Current-driven move of the peak field in a lateral drift region

The drift region of an n-channel lateral high-voltage transistor is the lightly doped n-type stretch between the body junction and the drain contact. The electrons that cross it carry negative charge, which offsets the positive charge of the donors. This page derives the resulting field profile and the current density at which its peak passes from the body end to the drain end, first in one dimension and then for a thin layer coupled to a substrate through a buried oxide.

Conventions

The coordinate x runs from the body end, x = 0, to the drain end, x = L. The elementary charge is q > 0 and the electrostatic potential is φ. We define E = dφ/dx, so that the x component of the electric field is −E and a positive E drives electrons toward the drain. The conventional current then flows toward the body, and J > 0 is the magnitude of its density.

Premises

P1. The layer has thickness t, uniform permittivity ε and a uniform density Nd of fully ionised donors. The potential, the electron density n and the current density are taken as uniform across the thickness and the width.

P2. The state is steady. There are no holes, no recombination and no generation (hence no impact ionisation), and no current crosses the top or bottom face.

P3. Electrons move by drift, at a fixed speed vsat wherever E is at least a saturation field Es > 0. The region is fully depleted, which here means that E ≥ Es over its whole length: no low-field part remains, and the mobile charge consists of the electrons in transit.

P4. The current density J, which the channel supplies, and the voltage V across the drift region are prescribed independently. We set φ(0) = 0 and φ(L) = V.

P5. The electrostatics is one-dimensional: no electric flux crosses the top or bottom face. Step 7 replaces this premise.

P6. At a given J, the local rate of hot-carrier damage is an increasing function of the power that the field delivers to an electron at that place.

Step 1. The electron density

By P2 the continuity equation reduces to dJ/dx = 0, so J is the same at every x. By P3, J = q n vsat. The electron density is therefore uniform:

n = J/(q vsat).   (1)

Step 2. Gauss's law

Take a slice of the layer between x and x + dx, of unit width. Let σ(x) be the displacement flux per unit area that leaves through its top and bottom faces together. The x component of the displacement is −εE, so the net flux out of the two cross sections is −ε t (dE/dx) dx. The enclosed charge is q(Nd − n) t dx. Equating the total outward flux to this charge and dividing by t dx gives

ε dE/dx = q(n − Nd) + σ/t.   (2)

P5 sets σ = 0. Inserting (1) then yields

dE/dx = g,  with  g = (J/vsat − q Nd)/ε.   (3)

The slope g does not depend on x, so the field profile is a straight line.

Step 3. Fixing the profile by the voltage

Integrating (3) gives E(x) = E(0) + g x. By P4 the integral of E from 0 to L equals V:

V = E(0) L + g L²/2.

Hence E(0) = V/L − gL/2, and

E(x) = V/L + g (x − L/2).   (4)

The field at the midpoint is V/L whatever the current. At fixed V, a change of J turns the profile about this point. Putting x = 0 and x = L in (4), with g from (3), gives the end fields:

E(0) = V/L − L (J/vsat − q Nd)/(2ε),   (5)

E(L) = V/L + L (J/vsat − q Nd)/(2ε).   (6)

Step 4. Where the peak lies

A straight line of nonzero slope takes its largest value at one end. Since E(L) − E(0) = gL, the sign of g decides which. The slope vanishes at the crossover current density

J₀ = q Nd vsat,   (7)

at which, by (1), n = Nd. There are three cases.

For J < J₀ the donors outnumber the electrons. The net charge is positive, the field falls toward the drain, and the peak is at the body end.

For J = J₀ the net charge is zero and the field equals V/L everywhere.

For J > J₀ the electrons outnumber the donors. The net charge is negative, the field rises toward the drain, and the peak is at the drain end.

The peak thus changes ends by way of a flat profile. The crossover (7) contains neither V nor L, and a change of V shifts the whole profile without altering its slope. Writing g = (J − J₀)/(ε vsat) combines the three cases into

Emax = V/L + L |J − J₀|/(2ε vsat).   (8)

At fixed V the peak field falls with rising current until J = J₀, where it has its least value V/L, and rises beyond that.

Step 5. The range allowed by the premises

P3 requires the smaller end field, V/L − L |J − J₀|/(2ε vsat), to be at least Es. Solving this inequality for the current gives

|J − J₀| ≤ ΔJ,  with  ΔJ = 2ε vsat (V − Es L)/L².   (9)

For V > Es L the window has a finite width and is centred on J₀, so the move of the peak takes place inside it. Equations (4) to (8) hold under P1 to P5 for positive J within this window.

Step 6. Consequence for hot-carrier ageing

The field pulls an electron toward the drain with force qE(x), and the electron moves at vsat. It therefore receives the power

p(x) = q vsat E(x).

This power is largest where E is largest. By P6, damage is fastest at the body end for J < J₀ and at the drain end for J > J₀. Two stress conditions with the same V and with currents on opposite sides of J₀ therefore have their fastest ageing at opposite ends of the drift region.

Step 7. A thin layer on a buried oxide

For a silicon-on-insulator layer we replace P5 by the following premise.

P5′. No flux crosses the top face. The bottom face rests on a charge-free oxide of thickness d and permittivity εox, above a conducting substrate held at φ = 0. The field in the oxide is taken as vertical, and the voltage across it as φ(x).

The oxide then acts as a capacitor with capacitance C = εox/d per unit area, and σ = Cφ. Equations (1) and (2) give

d²φ/dx² = g + φ/λ²,  with  λ² = ε t/C.   (10)

The constant −gλ² is a particular solution, and hyperbolic sines solve the homogeneous equation. The combination that meets φ(0) = 0 and φ(L) = V is

φ(x) = −gλ² + [gλ² sinh((L − x)/λ) + (V + gλ²) sinh(x/λ)]/sinh(L/λ).   (11)

Differentiating at the two ends and using (cosh u − 1)/sinh u = tanh(u/2) gives

E(0) = V/[λ sinh(L/λ)] − gλ tanh(L/(2λ)),   (12)

E(L) = (V/λ) coth(L/λ) + gλ tanh(L/(2λ)).   (13)

As C → 0, λ grows without bound and these reduce to (5) and (6).

To locate the peak, differentiate (10) once, which gives d²E/dx² = E/λ². The solution with given end values is

E(x) = [E(0) sinh((L − x)/λ) + E(L) sinh(x/λ)]/sinh(L/λ).   (14)

The weights of E(0) and E(L) in (14) are non-negative. Their sum is cosh((x − L/2)/λ)/cosh(L/(2λ)), which lies between 1/cosh(L/(2λ)) and 1. For positive end fields, the upper bound shows that E(x) does not exceed the larger of them, so the peak is again at an end. The lower bound shows that P3 is met if

min(E(0), E(L)) ≥ Es cosh(L/(2λ)).   (15)

Subtracting (12) from (13) gives

E(L) − E(0) = (V/λ + 2gλ) tanh(L/(2λ)).   (16)

This changes sign at g = −V/(2λ²). With g = (J − J₀)/(ε vsat) and λ² = ε t/C, the crossover current density becomes

J₁ = J₀ − vsat C V/(2t).   (17)

The peak is at the body end for J < J₁ and at the drain end for J > J₁. Coupling to the substrate thus lowers the crossover by an amount proportional to V and inversely proportional to the layer thickness.

Numerical illustration

Consider a model silicon-on-insulator lateral transistor. The relative permittivity of silicon is 11.7 (compiled value, Ioffe Institute, 300 K). The following are assumed parameters, so the results are those of the model:

Drift length: L = 2 µm
Layer thickness: t = 0.5 µm
Donor density: Nd = 10¹⁶ cm⁻³
Saturation speed: vsat = 10⁷ cm/s
Saturation field: Es = 20 kV/cm
Buried oxide: d = 1 µm, relative permittivity 4

A voltage V = 30 V across the drift region gives a mean field V/L = 150 kV/cm.

In one dimension, (7) gives J₀ = 16.0 kA/cm², a drain current per unit width of J₀t = 80.1 mA/mm. The window (9) extends from 2.55 to 29.5 kA/cm². With the substrate coupled, λ = 1.21 µm and (17) gives J₁ = 5.40 kA/cm², or 0.337 times J₀. Condition (15) then asks for end fields of at least 27.2 kV/cm.

The table lists the end fields in kV/cm, from (5) and (6) under P5 and from (12) and (13) under P5′. Each row satisfies (9) under P5 and (15) under P5′.

J/J₀ | J (kA/cm²) | E(0), P5 | E(L), P5 | E(0), P5′ | E(L), P5′
0.25 | 4.01 | 266 | 34 | 194 | 172
0.5 | 8.01 | 227 | 73 | 162 | 203
1 | 16.0 | 150 | 150 | 99 | 267
1.5 | 24.0 | 73 | 227 | 35 | 330

Under P5 the peak is at the body end in the first two rows, the profile is flat in the third, and the peak is at the drain end in the fourth. Under P5′ the peak has already moved to the drain end in the second row. From the first row to the last, at unchanged voltage, the power delivered to an electron at the drain end grows by a factor of 6.7 under P5 and 1.9 under P5′. In both cases the rise in current carries the place of fastest ageing from the body end to the drain end.

The peak field Emax, the larger of the two end fields, is plotted against J/J₀ over the range of the table, at V = 30 V and with the other parameters as listed. On the falling branch of each curve the peak is at the body end, and on the rising branch it is at the drain end. The corner between them lies at J₀ and 150 kV/cm under P5, and coupling to the substrate moves it to J₁ = 0.337 J₀ and 183 kV/cm.

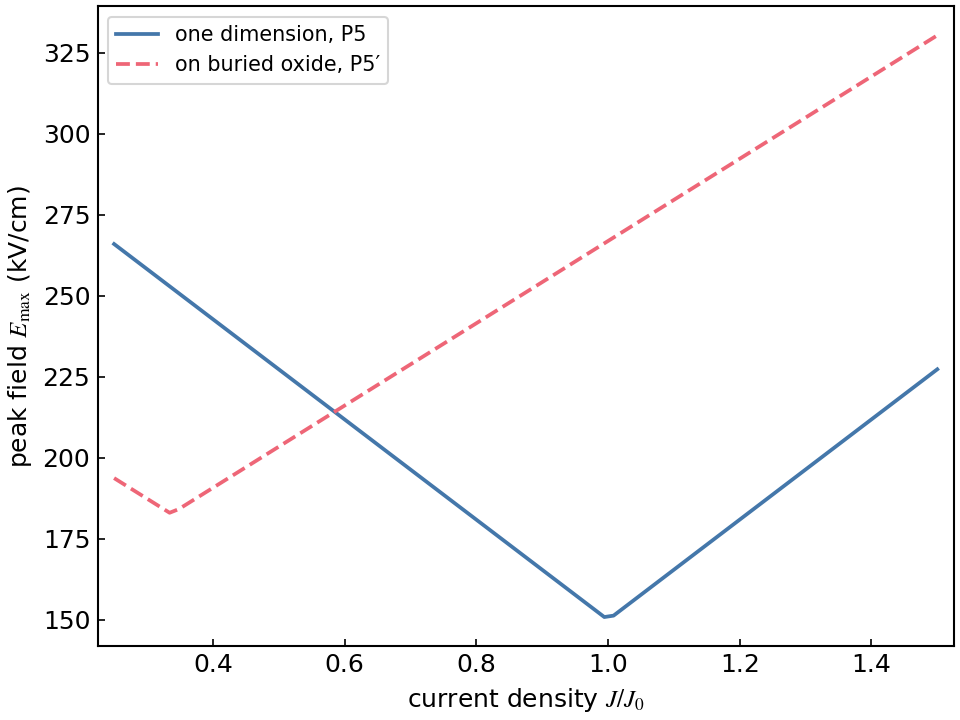

